\section*{Atomic coherent states: overlap, completeness and contraction to Glauber states}

\subsection*{Premises and conventions}

The system is a single angular momentum multiplet with quantum number $J>0$, integer or half-integer, and $N=2J$. Angular momentum is measured in units of $\hbar$, so that for any two real vectors $\mathbf a$ and $\mathbf b$
\begin{equation}
[\mathbf a\cdot\mathbf J,\;\mathbf b\cdot\mathbf J]=i\,(\mathbf a\times\mathbf b)\cdot\mathbf J .
\label{eq:comm}
\end{equation}
The orthonormal basis states are labelled by the number $k=0,1,\dots,N$ of steps above the lowest state, $|k\rangle=|J,M\rangle$ with $M=-J+k$. With $J_\pm=J_x\pm iJ_y$ and Condon--Shortley phases, $J_z|k\rangle=(k-J)|k\rangle$ and
\begin{equation}
J_+|k\rangle=\sqrt{(k+1)(N-k)}\,|k+1\rangle,\qquad
J_-|k\rangle=\sqrt{k(N-k+1)}\,|k-1\rangle .
\label{eq:ladder}
\end{equation}

The atomic coherent state is the rotated lowest state,
\begin{equation}
|\theta,\phi\rangle=R(\theta,\phi)\,|J,-J\rangle ,\qquad 0\le\theta\le\pi,\quad 0\le\phi<2\pi ,
\label{eq:def}
\end{equation}
where
\begin{equation}
R(\theta,\phi)=\exp\!\Big[\frac{\theta}{2}\big(e^{-i\phi}J_+-e^{i\phi}J_-\big)\Big]
=\exp(-i\theta\,\mathbf u\cdot\mathbf J),\qquad
\mathbf u=(\sin\phi,-\cos\phi,0).
\label{eq:rot}
\end{equation}
The second form follows on inserting $J_\pm=J_x\pm iJ_y$. It shows that the Hamiltonian $\hbar\omega\,\mathbf u\cdot\mathbf J$, acting for a time $\theta/\omega$, prepares the state from $|J,-J\rangle$. The angle $\theta$ is measured from the \emph{negative} $z$ axis, called the pole below. The state is thus assigned the unit vector
\begin{equation}
\mathbf n=(\sin\theta\cos\phi,\;\sin\theta\sin\phi,\;-\cos\theta),
\label{eq:n}
\end{equation}
and the element of solid angle is $d\Omega=\sin\theta\,d\theta\,d\phi$. The abbreviations $s=\sin(\theta/2)$ and $c=\cos(\theta/2)$ are used, with $0^0=1$, and for $\theta<\pi$ the stereographic coordinate is $\tau=\tan(\theta/2)\,e^{-i\phi}$.

The Glauber state of an oscillator with Fock states $|k\rangle$ and annihilation operator $a$ is
\begin{equation}
|\alpha\rangle=\sum_{k=0}^\infty g_k|k\rangle,\qquad
g_k=e^{-|\alpha|^2/2}\frac{\alpha^k}{\sqrt{k!}} .
\label{eq:glauber}
\end{equation}
To compare the two systems, the $N+1$ basis states of the multiplet are identified with the first $N+1$ Fock states. The multiplet is then a subspace of the oscillator's Hilbert space.

\subsection*{Statement}

Statements 1 to 4 hold for every $J>0$ and all angles. Statement 5 concerns $J\to\infty$ at fixed $\alpha$.

\paragraph{1. Populations.} The amplitudes $\psi_k=\langle k|\theta,\phi\rangle$ are
\begin{equation}
\psi_k=\binom Nk^{1/2}s^k c^{N-k}e^{-ik\phi},
\label{eq:amp}
\end{equation}
so that the populations are binomial:
\begin{equation}
P_k=|\psi_k|^2=\binom Nk p^k(1-p)^{N-k},\qquad p=\sin^2\frac\theta2 .
\label{eq:binom}
\end{equation}

\paragraph{2. Mean and transverse variances.} For every unit vector $\mathbf e$ perpendicular to $\mathbf n$,
\begin{equation}
\langle\mathbf J\rangle=J\,\mathbf n,\qquad
\operatorname{Var}(\mathbf n\cdot\mathbf J)=0,\qquad
\operatorname{Var}(\mathbf e\cdot\mathbf J)=\frac J2 .
\label{eq:var}
\end{equation}

\paragraph{3. Overlap.} If $\Theta$ is the angle between the directions $\mathbf n$ and $\mathbf n'$ of two coherent states, then
\begin{equation}
|\langle\theta',\phi'|\theta,\phi\rangle|^2=\cos^{4J}\frac\Theta2 .
\label{eq:overlap}
\end{equation}

\paragraph{4. Completeness.} The coherent states resolve the identity of the multiplet:
\begin{equation}
\frac{2J+1}{4\pi}\int d\Omega\;|\theta,\phi\rangle\langle\theta,\phi|=\mathbf 1 .
\label{eq:complete}
\end{equation}

\paragraph{5. Contraction.} Let the angles depend on $J$ in such a way that
\begin{equation}
\alpha=\sqrt{2J}\,\tan\frac\theta2\;e^{-i\phi}=\sqrt N\,\tau
\label{eq:alpha}
\end{equation}
stays fixed, so that $\theta\to0$ as $J\to\infty$. Then $|\theta,\phi\rangle$ converges in norm to $|\alpha\rangle$. With $x=|\alpha|^2$, the distance $D_N=\big\||\theta,\phi\rangle-|\alpha\rangle\big\|$ obeys
\begin{equation}
D_N^2\le\frac{x^2}{N}\quad\text{for every }N,\qquad
\lim_{N\to\infty}N^2D_N^2=\frac{x^2(2x+1)}{8}.
\label{eq:contract}
\end{equation}

\subsection*{Proof of 1: amplitudes and populations}

Differentiating Eq.~\eqref{eq:def} at fixed $\phi$ gives
\begin{equation}
\frac{\partial}{\partial\theta}|\theta,\phi\rangle
=\frac12\big(e^{-i\phi}J_+-e^{i\phi}J_-\big)|\theta,\phi\rangle .
\end{equation}
Write $\psi_k=e^{-ik\phi}b_k(\theta)$ and project on $\langle k|$ with Eq.~\eqref{eq:ladder}. The phase factors cancel and leave
\begin{equation}
\frac{db_k}{d\theta}=\frac12\Big[\sqrt{k(N-k+1)}\;b_{k-1}-\sqrt{(k+1)(N-k)}\;b_{k+1}\Big],
\qquad b_k(0)=\delta_{k0}.
\label{eq:ode}
\end{equation}
The first term is absent for $k=0$ and the second for $k=N$. This finite linear system with constant coefficients has a unique solution, so it suffices to verify the candidate $b_k=\binom Nk^{1/2}s^kc^{N-k}$.

The candidate has the right initial value, because $s=0$ and $c=1$ at $\theta=0$. The ratios of neighbouring binomial coefficients give
\begin{equation}
k(N-k+1)\binom N{k-1}=k^2\binom Nk,\qquad
(k+1)(N-k)\binom N{k+1}=(N-k)^2\binom Nk .
\end{equation}
The right side of Eq.~\eqref{eq:ode} therefore becomes
\begin{equation}
\frac12\binom Nk^{1/2}\Big[k\,s^{k-1}c^{N-k+1}-(N-k)\,s^{k+1}c^{N-k-1}\Big].
\end{equation}
This is the derivative of the candidate, since $ds/d\theta=c/2$ and $dc/d\theta=-s/2$. Equation~\eqref{eq:amp} is proved, and Eq.~\eqref{eq:binom} follows with $s^2=p$ and $c^2=1-p$. For $\theta<\pi$ one has $c^2=1/(1+|\tau|^2)$, and the amplitudes take the form
\begin{equation}
\psi_k=\binom Nk^{1/2}\frac{\tau^k}{(1+|\tau|^2)^{N/2}} .
\label{eq:amptau}
\end{equation}

By the binomial theorem the populations have the generating function $\sum_kP_kz^k=(1-p+pz)^N$. Its first two derivatives at $z=1$ give $\langle k\rangle=Np$ and $\langle k(k-1)\rangle=N(N-1)p^2$, hence $\operatorname{Var}k=Np(1-p)$. Since $M=k-J$,
\begin{equation}
\langle J_z\rangle=-J\cos\theta,\qquad
\operatorname{Var}J_z=\frac J2\sin^2\theta,\qquad
\frac{\operatorname{Var}k}{\langle k\rangle}=\cos^2\frac\theta2\quad(\theta>0).
\label{eq:moments}
\end{equation}

\subsection*{Proof of 2: mean and variances}

Let $\mathbf v(\theta)$ be the image of a fixed vector $\mathbf v_0$ under the right-handed rotation through $\theta$ about $\mathbf u$, so that $d\mathbf v/d\theta=\mathbf u\times\mathbf v$. Equations~\eqref{eq:rot} and \eqref{eq:comm} give
\begin{equation}
\frac{d}{d\theta}\big[R^\dagger(\mathbf v\cdot\mathbf J)R\big]
=R^\dagger\Big(i[\mathbf u\cdot\mathbf J,\;\mathbf v\cdot\mathbf J]+(\mathbf u\times\mathbf v)\cdot\mathbf J\Big)R=0 .
\end{equation}
The operator in square brackets on the left thus keeps its value at $\theta=0$:
\begin{equation}
R^\dagger(\mathbf v\cdot\mathbf J)R=\mathbf v_0\cdot\mathbf J .
\label{eq:vector}
\end{equation}
For $\mathbf v_0$ perpendicular to $\mathbf u$, the image is $\mathbf v=\mathbf v_0\cos\theta+(\mathbf u\times\mathbf v_0)\sin\theta$. The choice $\mathbf v_0=-\hat{\mathbf z}$ has $\mathbf u\times\mathbf v_0=(\cos\phi,\sin\phi,0)$, and its image is the vector $\mathbf n$ of Eq.~\eqref{eq:n}. Consequently
\begin{equation}
(\mathbf n\cdot\mathbf J)\,|\theta,\phi\rangle=R\,(-J_z)|0\rangle=J\,|\theta,\phi\rangle .
\label{eq:eigen}
\end{equation}
The component along $\mathbf n$ has mean $J$ and variance zero.

Rotations preserve angles, so a unit vector $\mathbf e$ perpendicular to $\mathbf n$ is the image of some $\mathbf e_0=(\cos\gamma,\sin\gamma,0)$. By Eq.~\eqref{eq:vector}, the moments of $\mathbf e\cdot\mathbf J$ in $|\theta,\phi\rangle$ are those of $\mathbf e_0\cdot\mathbf J$ in $|0\rangle$. Now
\begin{equation}
(\mathbf e_0\cdot\mathbf J)|0\rangle
=\frac12\big(e^{-i\gamma}J_++e^{i\gamma}J_-\big)|0\rangle
=\frac{\sqrt N}{2}\,e^{-i\gamma}|1\rangle .
\end{equation}
This vector is orthogonal to $|0\rangle$, so the mean vanishes. Its squared norm, which is then the variance, equals $N/4=J/2$ for every $\gamma$. This proves Eq.~\eqref{eq:var}.

For a right-handed orthonormal triad $\mathbf e_1,\mathbf e_2,\mathbf n$, Eq.~\eqref{eq:comm} and Robertson's uncertainty relation require
\begin{equation}
\operatorname{Var}(\mathbf e_1\cdot\mathbf J)\,\operatorname{Var}(\mathbf e_2\cdot\mathbf J)\ge\frac14\langle\mathbf n\cdot\mathbf J\rangle^2 .
\end{equation}
In a coherent state both sides equal $J^2/4$, so the bound is attained.

The variances also characterise these states. In any state of the multiplet the three Cartesian variances add up to $J(J+1)-|\langle\mathbf J\rangle|^2$. The length $|\langle\mathbf J\rangle|$ is the expectation value of the component of $\mathbf J$ along its mean direction, and it cannot exceed the largest eigenvalue $J$ of that component. This eigenvalue is nondegenerate, and by Eq.~\eqref{eq:eigen} its eigenvector is a coherent state. The sum of the variances is therefore at least $J$, and the states that attain this minimum are the coherent states.

\subsection*{Proof of 3: overlap}

Let $s'$ and $c'$ denote the half-angle functions of $\theta'$. Equation~\eqref{eq:amp} and the binomial theorem give
\begin{equation}
\langle\theta',\phi'|\theta,\phi\rangle
=\sum_{k=0}^N\binom Nk\big(ss'e^{i(\phi'-\phi)}\big)^k(cc')^{N-k}
=\big(cc'+ss'e^{i(\phi'-\phi)}\big)^N .
\label{eq:inner}
\end{equation}
The squared modulus of the base is $c^2c'^2+s^2s'^2+2scs'c'\cos(\phi'-\phi)$. The half-angle formulas turn the first two terms into $(1+\cos\theta\cos\theta')/2$, and $2scs'c'=\tfrac12\sin\theta\sin\theta'$. On the other hand, Eq.~\eqref{eq:n} gives
\begin{equation}
\cos\Theta=\mathbf n\cdot\mathbf n'=\cos\theta\cos\theta'+\sin\theta\sin\theta'\cos(\phi'-\phi).
\end{equation}
Together these yield
\begin{equation}
\big|cc'+ss'e^{i(\phi'-\phi)}\big|^2=\frac{1+\cos\Theta}{2}=\cos^2\frac\Theta2 .
\label{eq:base}
\end{equation}
Raising this to the power $N=2J$ proves Eq.~\eqref{eq:overlap}.

Two coherent states are thus orthogonal when their directions are antipodal, and have a nonzero overlap otherwise. The squared overlap falls to one half at
\begin{equation}
\Theta_{1/2}=2\arccos\big(2^{-1/(4J)}\big).
\label{eq:half}
\end{equation}
Integrating $\tan y\ge y$ from zero gives $\cos y\le e^{-y^2/2}$ for $0\le y\le\pi/2$. With $y=\Theta/2$ it follows that
\begin{equation}
\cos^{4J}\frac\Theta2\le e^{-J\Theta^2/2},\qquad
\Theta_{1/2}\le\sqrt{\frac{2\ln2}{J}} .
\label{eq:gauss}
\end{equation}
States with two fixed, distinct directions therefore become orthogonal as $J\to\infty$.

\subsection*{Proof of 4: completeness}

The matrix element of the integral in Eq.~\eqref{eq:complete} between $\langle k|$ and $|l\rangle$ is $\int d\Omega\,\psi_k\psi_l^*$. The integrand depends on $\phi$ through $e^{-i(k-l)\phi}$, whose integral is $2\pi\delta_{kl}$, so the off-diagonal elements vanish. In the diagonal elements substitute $p=(1-\cos\theta)/2$, for which $\sin\theta\,d\theta=2\,dp$. Euler's beta integral gives
\begin{equation}
\int d\Omega\,|\psi_k|^2
=4\pi\binom Nk\int_0^1p^k(1-p)^{N-k}\,dp
=4\pi\binom Nk\frac{k!\,(N-k)!}{(N+1)!}
=\frac{4\pi}{N+1}.
\end{equation}
The result is independent of $k$. Multiplication by $(N+1)/4\pi$ produces the unit matrix, which proves Eq.~\eqref{eq:complete}.

The family is overcomplete. By Eq.~\eqref{eq:amptau}, the components of $N+1$ coherent states with distinct finite coordinates $\tau_0,\dots,\tau_N$ form the Vandermonde matrix $(\tau_j^{\,k})$, up to nonzero factors in its rows and columns. Its determinant does not vanish. These states are therefore a basis, and each further coherent state is a linear combination of them.

For a density operator $\rho$ of the multiplet, define the Husimi function
\begin{equation}
Q(\theta,\phi)=\frac{2J+1}{4\pi}\langle\theta,\phi|\rho|\theta,\phi\rangle .
\label{eq:Q}
\end{equation}
Since the eigenvalues of $\rho$ lie between 0 and 1, the function obeys $0\le Q\le(2J+1)/4\pi$. Multiplying Eq.~\eqref{eq:complete} by $\rho$ and taking the trace gives $\int Q\,d\Omega=1$, so $Q$ is a probability density on the sphere. For a coherent state it equals $[(2J+1)/4\pi]\cos^{4J}(\Theta/2)$, with $\Theta$ measured from the direction of that state, and it reaches the upper bound at $\Theta=0$.

\subsection*{Proof of 5: contraction}

\paragraph{Ratio of the amplitudes.} Write the binomial coefficient as
\begin{equation}
\binom Nk=\frac{N^k}{k!}\,w_k,\qquad w_k=\prod_{j=0}^{k-1}\Big(1-\frac jN\Big),\qquad w_0=1 .
\end{equation}
For $k>N$ the product contains a zero factor, so the formula covers all Fock states. Inserting $\tau=\alpha/\sqrt N$ in Eq.~\eqref{eq:amptau} and comparing with Eq.~\eqref{eq:glauber} gives
\begin{equation}
\psi_k=g_k\,r_k,\qquad r_k=A\sqrt{w_k},\qquad A=e^{x/2}\Big(1+\frac xN\Big)^{-N/2}.
\label{eq:ratio}
\end{equation}
The factors $r_k$ are real and nonnegative. Let $\Pi_k=|g_k|^2=e^{-x}x^k/k!$ be the Poisson weights. Shifting the summation index by $m$ gives their factorial moments,
\begin{equation}
\sum_{k=0}^\infty\Pi_k\,k(k-1)\cdots(k-m+1)=x^m .
\label{eq:poisson}
\end{equation}
The scalar product $S=\langle\alpha|\theta,\phi\rangle$ is real, and both states are normalised, so
\begin{equation}
S=\sum_{k=0}^\infty\Pi_kr_k=\sum_{k=0}^N\sqrt{P_k\Pi_k},\qquad
D_N^2=\sum_{k=0}^\infty\Pi_k(r_k-1)^2=2(1-S).
\label{eq:SD}
\end{equation}

\paragraph{Bound for every $N$.} The inequalities $y-y^2/2\le\ln(1+y)\le y$ for $y\ge0$, taken at $y=x/N$, give
\begin{equation}
1\le A\le e^{x^2/(4N)} .
\label{eq:Abound}
\end{equation}
For $k\le N$ all factors of $w_k$ lie between 0 and 1. Repeated use of $(1-y_1)(1-y_2)\ge1-y_1-y_2$ for nonnegative $y_1,y_2$ then gives
\begin{equation}
1\ge\sqrt{w_k}\ge w_k\ge1-\frac{k(k-1)}{2N}.
\label{eq:wbound}
\end{equation}
This chain also holds for $k>N$, where $w_k=0$ and $k(k-1)\ge N(N+1)\ge2N$. Equations~\eqref{eq:poisson} to \eqref{eq:wbound} combine to
\begin{equation}
S\ge\sum_{k=0}^\infty\Pi_k\Big[1-\frac{k(k-1)}{2N}\Big]=1-\frac{x^2}{2N}.
\end{equation}
Hence $D_N^2\le x^2/N$, the first part of Eq.~\eqref{eq:contract}. The convergence in norm follows, and it is uniform on every bounded set of values of $\alpha$.

\paragraph{Rate of convergence.} At fixed $k$ and $x$, expansion of the logarithms of the factors in Eq.~\eqref{eq:ratio} gives
\begin{equation}
\ln r_k=\frac{x^2-k(k-1)}{4N}+O(N^{-2}),\qquad
\lim_{N\to\infty}N(r_k-1)=\frac{x^2-k(k-1)}{4}.
\end{equation}
To take this limit inside the sum for $N^2D_N^2$, write $r_k-1=(A-1)\sqrt{w_k}-(1-\sqrt{w_k})$. Convexity of the exponential gives $N(e^{x^2/(4N)}-1)\le e^{x^2/4}-1$ for $N\ge1$. Equations~\eqref{eq:Abound} and \eqref{eq:wbound} then imply
\begin{equation}
N|r_k-1|\le e^{x^2/4}-1+\tfrac12k(k-1).
\end{equation}
The right side is independent of $N$, and its square has a finite Poisson mean. The dominated convergence theorem therefore applies:
\begin{equation}
\lim_{N\to\infty}N^2D_N^2=\frac1{16}\sum_{k=0}^\infty\Pi_k\big[k(k-1)-x^2\big]^2 .
\end{equation}
The sum is the variance of $k(k-1)$, whose mean is $x^2$. By the identity
\begin{equation}
k^2(k-1)^2=k(k-1)(k-2)(k-3)+4k(k-1)(k-2)+2k(k-1)
\end{equation}
and Eq.~\eqref{eq:poisson}, this variance is $(x^4+4x^3+2x^2)-x^4=4x^3+2x^2$. Division by 16 proves the second part of Eq.~\eqref{eq:contract}. For the fidelity $F=S^2$, Eq.~\eqref{eq:SD} gives $1-F=D_N^2-D_N^4/4$, so that at fixed $\alpha$
\begin{equation}
1-F=\frac{x^2(2x+1)}{8N^2}+o(N^{-2}).
\label{eq:fid}
\end{equation}

The approach to the pole is needed for Poisson statistics. Equation~\eqref{eq:poisson} gives $\operatorname{Var}k/\langle k\rangle=1$ in every Glauber state with $\alpha\ne0$. At a fixed $\theta>0$, Eq.~\eqref{eq:moments} keeps this ratio at $\cos^2(\theta/2)<1$ however large $J$ becomes.

\subsection*{Contraction of the operators, the overlap and the measure}

Define $a_N=J_-/\sqrt N$ and $\hat k=J_z+J$. Equation~\eqref{eq:ladder} and the commutator $[J_+,J_-]=2J_z$ give
\begin{equation}
a_N|k\rangle=\sqrt{k\Big(1-\frac{k-1}{N}\Big)}\,|k-1\rangle,\qquad
[a_N,a_N^\dagger]=\mathbf 1-\frac{2\hat k}{N}.
\end{equation}
On each fixed basis state, $a_N$ and $a_N^\dagger$ therefore tend to $a$ and $a^\dagger$, and their commutator tends to the identity. The exponent of $R$ in Eq.~\eqref{eq:rot} is $\zeta a_N^\dagger-\zeta^*a_N$ with $\zeta=\sqrt N\,(\theta/2)\,e^{-i\phi}$. Since $\theta/2=\arctan(|\alpha|/\sqrt N)$, the coefficient $\zeta$ tends to $\alpha$. On each basis state the exponent thus tends to $\alpha a^\dagger-\alpha^*a$, the exponent of the oscillator's displacement operator. The quadrature $(a_N+a_N^\dagger)/\sqrt2$ equals $J_x/\sqrt J$, so the transverse variance $J/2$ at the pole corresponds to the vacuum variance $1/2$.

In stereographic coordinates, Eq.~\eqref{eq:base} reads
\begin{equation}
\cos^2\frac\Theta2=\frac{|1+\tau'^{*}\tau|^2}{(1+|\tau|^2)(1+|\tau'|^2)}
=1-\frac{|\tau-\tau'|^2}{(1+|\tau|^2)(1+|\tau'|^2)} .
\end{equation}
With $\tau=\alpha/\sqrt N$ and $\tau'=\alpha'/\sqrt N$, at fixed $\alpha$ and $\alpha'$, the squared overlap becomes
\begin{equation}
\Big[1-\frac{|\alpha-\alpha'|^2}{N(1+|\alpha|^2/N)(1+|\alpha'|^2/N)}\Big]^N
\longrightarrow e^{-|\alpha-\alpha'|^2}=|\langle\alpha'|\alpha\rangle|^2 .
\label{eq:ovlimit}
\end{equation}
The last equality follows by summing the exponential series $\sum_k g_k(\alpha')^*g_k(\alpha)$.

For the measure, use $p=x/(N+x)$, $d\Omega=2\,dp\,d\phi$ and the area element $d^2\alpha=\tfrac12\,dx\,d\phi$ of the complex plane. Since $dp/dx=N/(N+x)^2$,
\begin{equation}
\frac{2J+1}{4\pi}\,d\Omega=\frac{N+1}{N}\,\frac{d^2\alpha}{\pi\,(1+|\alpha|^2/N)^2}
\longrightarrow\frac{d^2\alpha}{\pi}.
\end{equation}
The limiting measure resolves the oscillator's identity. Indeed, the angular integral again removes the off-diagonal elements, and
\begin{equation}
\int\frac{d^2\alpha}{\pi}\,g_kg_l^*=\delta_{kl}\int_0^\infty\frac{e^{-x}x^k}{k!}\,dx=\delta_{kl}.
\end{equation}

\subsection*{Numerical illustration: a single Dy atom with $J=8$}

A single Dy atom is modelled as one isolated multiplet with the given quantum number $J=8$, so that $N=16$ and there are 17 basis states. It is rotated from $|J,-J\rangle$ with $\phi=0$ to the coherent state with the given parameter $\alpha=1$. Equations~\eqref{eq:alpha} and \eqref{eq:binom} give $\theta=0.490$ rad and $p=0.0588$.

The mean number of steps above the lowest state is $\langle k\rangle=0.941$ and its variance is $0.886$. Their ratio $\operatorname{Var}k/\langle k\rangle=0.941$ lies below the Poisson value 1. The mean projection is $\langle J_z\rangle=-7.06$, and each transverse component has the variance $J/2=4$. The first five populations and the Poisson weights of the Glauber state with the same $\alpha$ are:

\begin{center}
\begin{tabular}{cccc}
\hline
$k$ & $M$ & $P_k$ & $\Pi_k$\\
\hline
0 & $-8$ & 0.3791 & 0.3679\\
1 & $-7$ & 0.3791 & 0.3679\\
2 & $-6$ & 0.1777 & 0.1839\\
3 & $-5$ & 0.0518 & 0.0613\\
4 & $-4$ & 0.0105 & 0.0153\\
\hline
\end{tabular}
\end{center}

The rotated and the initial state are separated by $\Theta=\theta$. Their squared overlap is $0.379$ by Eq.~\eqref{eq:overlap}, while the limit in Eq.~\eqref{eq:ovlimit} is $e^{-x}=0.368$. The Husimi function of the rotated state has the peak value $1.35$ per steradian. It falls to half of this at $\Theta_{1/2}=0.4148$ rad by Eq.~\eqref{eq:half}, below the bound of $0.4163$ rad from Eq.~\eqref{eq:gauss}.

The finite sum in Eq.~\eqref{eq:SD} gives $S=0.999289$ and $D_N^2=0.00142$, within the bound $x^2/N=0.0625$. The fidelity between the atomic coherent state and the Glauber state is $F=0.99858$. Its deficit, $1-F=0.00142$, is $0.971$ times the leading term $0.00146$ of Eq.~\eqref{eq:fid}.

A slope of $-2$ on logarithmic axes soon sets in when the exact $D_N^2$ is plotted for successive doublings of $N$ at fixed $\alpha=1$. The points approach the leading term $x^2(2x+1)/(8N^2)$ of Eq.~\eqref{eq:contract} from below and already lie close to it at $N=16$, the value for Dy. The bound $x^2/N$ holds throughout, but it has the slope $-1$ and overestimates the distance more and more as $N$ grows.

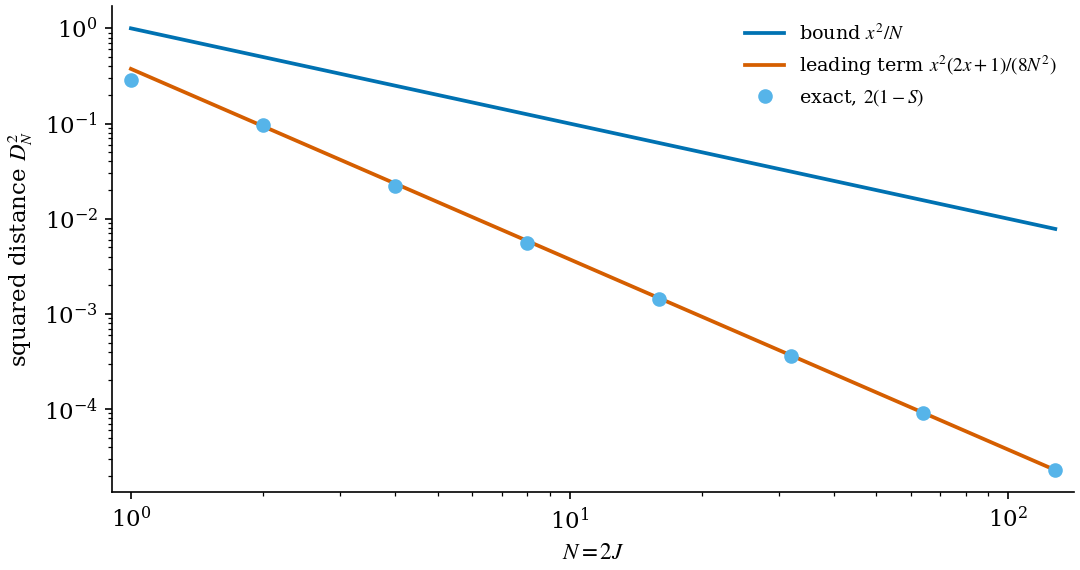

